The p-d π bands of cubic SrZrO₃: edges, mass, density of states and decay in the gap

PROBLEM

SrZrO₃ is treated as an ideal cubic perovskite of lattice constant a, with Zr at the cell corners and O at the midpoints of the cell edges. The formal ions Sr²⁺, Zr⁴⁺ and O²⁻ leave the Zr valence d shell empty (d⁰) and the O valence p shell full. The bands are described by a tight-binding model with these premises:

– The basis consists of the Zr orbitals d_xy, d_yz, d_zx and the O valence p orbitals, taken as orthonormal.
– Hopping acts between nearest Zr and O neighbours. Its magnitude for a π bond is τ.
– The d level lies at Ed and the p level at Ep, with Δ = Ed − Ep > 0.
– Spin-orbit coupling is omitted, so that each band holds two electrons per cell.

All material parameters are assumed values of the model:

lattice constant a = 0.41 nm (assumed)
level separation Δ = 5.6 eV (assumed)
hopping τ = 1.5 eV (assumed)

For the last part, the oxide forms a film with its surface normal along z on a model semiconductor. The semiconductor has an assumed gap Eg = 1.1 eV, and its conduction edge lies an assumed φ = 1.0 eV below Ed. The film is 10 cells thick.

(a) Derive the bands that contain d_xy.
(b) Find the gap between the filled and the empty π bands, the width of the empty band, and its d weight at the zone centre and the zone boundary.
(c) Find the in-plane effective mass at the conduction edge, and compare the parabolic energy with the full band energy at kx a = π/4, ky = 0.
(d) Find the density of states just above the conduction edge.
(e) For zero in-plane wave vector, find the decay constant in the oxide at the energies of the two semiconductor band edges. Find the attenuation of the squared amplitude across the film at the conduction edge, and compare it with the parabolic estimate.

SOLUTION

(a) The bands

Symmetry first selects the orbitals that couple. Take a Zr atom at the origin and an O atom on the x axis. The reflections y → −y and z → −z leave this bond in place. Under them d_xy is odd in y and even in z. Of the three p orbitals on this O atom, p_y alone has the same parities, so p_x and p_z do not couple to d_xy. In the same way d_xy couples to p_x on the O atoms along y. For an O atom on the z axis, the reflections x → −x and y → −y apply. There d_xy is odd under both, no p orbital is odd under both, and the coupling vanishes.

Conversely, p_y on the x-axis oxygen is odd in y and even in z, and among the five d orbitals d_xy alone shares these parities. The three orbitals

d_xy, p_y on O(x), p_x on O(y)

therefore form a closed block. Cyclic exchange of the axes gives equivalent blocks for d_yz and d_zx.

Let τ be the matrix element between d_xy and p_y on the oxygen at x = +a/2. The reflection x → −x changes the sign of d_xy and keeps that of p_y. The element for the oxygen at x = −a/2 is therefore −τ. The exchange of x and y leaves d_xy unchanged, so the elements for p_x at y = +a/2 and y = −a/2 are τ and −τ.

Bloch sums are formed with the phase exp(ik·r) taken at the position r of each atom. The matrix element between d_xy and p_y is then

τ exp(ikx a/2) − τ exp(−ikx a/2) = 2iτ sin(kx a/2).

With sx = sin(kx a/2) and sy = sin(ky a/2), the Hamiltonian of the block is

| Ed        2iτ sx    2iτ sy |
| −2iτ sx   Ep        0      |
| −2iτ sy   0         Ep     |

Its characteristic equation factorises:

(E − Ep) [(E − Ed)(E − Ep) − 4τ²S] = 0, where S = sx² + sy².   (1)

The first factor gives a nonbonding band at E = Ep for every k. For S > 0 its state is the combination of the two p orbitals with amplitudes proportional to sy and −sx, whose coupling to d_xy cancels. The second factor gives the bonding and antibonding pair

E± = (Ed + Ep)/2 ± √(Δ²/4 + 4τ²S).   (2)

The pair depends on kx and ky and is flat along kz. The sign chosen for τ has no effect, because τ enters squared.

(b) Gap, width and orbital weight

Each block has two oxygen orbitals and holds the four electrons of their full shells. These electrons fill the band E₋ and the nonbonding band. The band E₊ is empty.

Since S ≥ 0, equation (2) gives E₊ ≥ Ed and E₋ ≤ Ep. The conduction edge is Ed and the top of the filled π bands is Ep. The π gap is therefore

Ed − Ep = Δ = 5.6 eV.

The edge E₊ = Ed is reached where S = 0, which means on the whole line kx = ky = 0. This line contains the zone centre Γ, where the conduction edges of all three blocks coincide.

The d weight w of the upper state follows from its eigenvector. The second and third rows of the eigenvalue equation give the p amplitudes in terms of the d amplitude c:

c₁ = −2iτ sx c/(E − Ep), c₂ = −2iτ sy c/(E − Ep).

Normalisation gives 1/w = 1 + 4τ²S/(E − Ep)². Equation (1) replaces 4τ²S by (E − Ed)(E − Ep), so that

w = (E₊ − Ep)/(2E₊ − Ed − Ep) = 1/2 + Δ/(4ρ), where ρ = √(Δ²/4 + 4τ²S).   (3)

At S = 0 the root is ρ = Δ/2 and w = 1. The conduction edge at Γ is a pure d state, because the contributions of opposite oxygen neighbours cancel there.

At kx = π/a, ky = 0, S = 1:

ρ = √((5.6 eV)²/4 + 4 (1.5 eV)²) = 4.10 eV
E₊ − Ep = Δ/2 + ρ = 6.90 eV
w = 0.841

At kx = ky = π/a, S = 2:

ρ = √((5.6 eV)²/4 + 8 (1.5 eV)²) = 5.08 eV
E₊ − Ep = Δ/2 + ρ = 7.88 eV
w = 0.775

S = 2 is the largest value of S, so the second point is the top of the band. The width of the empty band is

E₊(S = 2) − Ed = ρ − Δ/2 = 7.88 eV − 5.6 eV = 2.28 eV.

Equation (2) also gives E₊ + E₋ = Ed + Ep, so the bonding band has the same width below Ep.

(c) In-plane mass

Let ε = E₊ − Ed be the energy above the conduction edge. Equation (1) becomes

ε(Δ + ε) = 4τ²S.   (4)

For small kx and ky, S approaches (kx² + ky²)a²/4, and ε is small compared with Δ. To second order in the wave vector,

ε = τ²a²(kx² + ky²)/Δ.

Setting this equal to ½ħ²(kx² + ky²)/m gives

m = ħ²Δ/(2τ²a²).   (5)

With ħ²/mₑ = 0.0762 eV nm², where mₑ is the free-electron mass,

m/mₑ = (0.0762 eV nm²)(5.6 eV) / [2 (1.5 eV)² (0.41 nm)²] = 0.564.

The energy units cancel as eV²/eV² and the lengths as nm²/nm². Along kz the xy band has no dispersion, and its inverse mass in that direction is zero.

At kx a = π/4, ky = 0, the parabola gives

ε_par = τ²(π/4)²/Δ = (1.5 eV)² (π/4)²/(5.6 eV) = 0.248 eV.

The positive root of equation (4) with S = sin²(π/8) gives

ε = −Δ/2 + √(Δ²/4 + 4τ² sin²(π/8)) = 0.226 eV.

The parabola lies higher by the factor 1.10. The direction of this deviation follows from equation (4). For ε > 0 it gives ε < 4τ²S/Δ, and sin²(ka/2) < (ka/2)² then gives ε < ε_par.

(d) Density of states at the conduction edge

Near the edge, the states of the xy band with energy below Ed + ε fill a cylinder around the kz axis. Its radius k follows from part (c):

k² = εΔ/(τ²a²).

The cylinder extends over the full height of the Brillouin zone. The filled fraction of the zone is therefore the ratio of two areas, πk²/(2π/a)² = k²a²/(4π). With two spin states, the number of states per cell in this band is

k²a²/(2π) = εΔ/(2πτ²).

The three blocks contribute equally. Differentiation with respect to ε gives the density of states per cell just above the edge:

g = 3Δ/(2πτ²) = 3 (5.6 eV)/[2π (1.5 eV)²] = 1.19 eV⁻¹ per cell.   (6)

Division by the cell volume a³ gives 17.2 eV⁻¹ nm⁻³. The density of states of the π bands jumps from zero in the gap to this finite value at Ed. The jump is that of a two-dimensional band and follows from the flat direction of each block.

(e) Decay in the gap

At zero in-plane wave vector the xy block has S = 0 for any kz, real or complex. Its energies are then Ed and Ep, and it has no state at an energy inside the gap. The zx block has S = sin²(kz a/2) + sin²(kx a/2), which reduces to sin²(kz a/2). The yz block gives the same expression. These two blocks carry the evanescent states along the film normal.

Let the energy lie η below the conduction edge, E = Ed − η, with 0 < η < Δ. Then

(E − Ed)(E − Ep) = −η(Δ − η).

A decaying state has kz = iκ, for which sin²(iκa/2) = −sinh²(κa/2). Equation (1) gives

sinh²(κa/2) = η(Δ − η)/(4τ²),

κ = (2/a) arsinh[√(η(Δ − η))/(2τ)].   (7)

Semiconductor conduction edge. Here η = φ = 1.0 eV and Δ − η = 4.60 eV:

κ_c = (2/0.41 nm) arsinh[√(1.0 eV × 4.60 eV)/(2 × 1.5 eV)] = 3.24 nm⁻¹.

Semiconductor valence edge. This edge lies Eg lower, so that η = φ + Eg = 2.10 eV. Its height above Ep is the valence-band offset of the model:

Δ − φ − Eg = 3.50 eV.

Equation (7) then gives

κ_v = (2/0.41 nm) arsinh[√(2.10 eV × 3.50 eV)/(2 × 1.5 eV)] = 3.96 nm⁻¹.

The product η(Δ − η) is largest at midgap, η = Δ/2. The largest decay constant in the gap is therefore

κ_max = (2/a) arsinh[Δ/(4τ)] = 4.07 nm⁻¹.

The valence edge of the semiconductor lies closer to the oxide midgap than its conduction edge does, and κ_v is accordingly larger than κ_c.

Attenuation. The film thickness is t = 10 × 0.41 nm = 4.10 nm. The squared amplitude of the decaying state at the semiconductor conduction edge falls across the film by the factor

exp(−2κ_c t) = exp(−2 × 3.24 nm⁻¹ × 4.10 nm) = 2.82 × 10⁻¹².

This factor describes the decay of the bulk evanescent state. The matching of wave functions at the two film surfaces is not part of it.

Parabolic estimate. With the mass (5) continued into the gap, ½ħ²κ²/m = φ, and

κ_par = √(φΔ)/(τa) = √(1.0 eV × 5.6 eV)/(1.5 eV × 0.41 nm) = 3.85 nm⁻¹.

The corresponding attenuation factor is exp(−2κ_par t) = 1.98 × 10⁻¹⁴. The band relation (7) gives a squared amplitude that is larger by

exp[2(κ_par − κ_c)t] = 142.

The sign of this correction holds for every φ between 0 and Δ. Since arsinh u < u for u > 0, equation (7) gives

κ_c < √(φ(Δ − φ))/(τa) < √(φΔ)/(τa) = κ_par.

The first inequality comes from the discrete lattice and the second from the p level at the lower side of the gap. Both reduce the decay constant below the value that the conduction-edge mass alone would give.

The decay constant from the full band relation (7) rises to its maximum at midgap and returns to zero at the p level, while the parabolic estimate keeps rising across the gap. Both are plotted against η/Δ at zero in-plane wave vector, with Δ = 5.6 eV, τ = 1.5 eV and a = 0.41 nm held fixed, and the vertical lines mark the two semiconductor band edges. The curve between them, √(η(Δ − η))/(τa), includes the p level but not the discrete lattice, and so separates the two corrections.

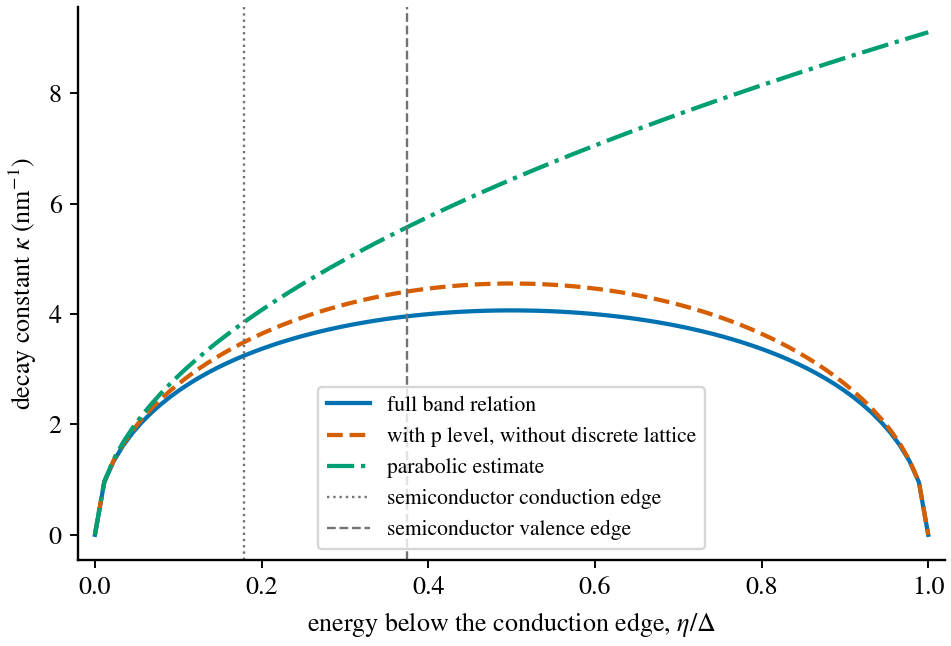

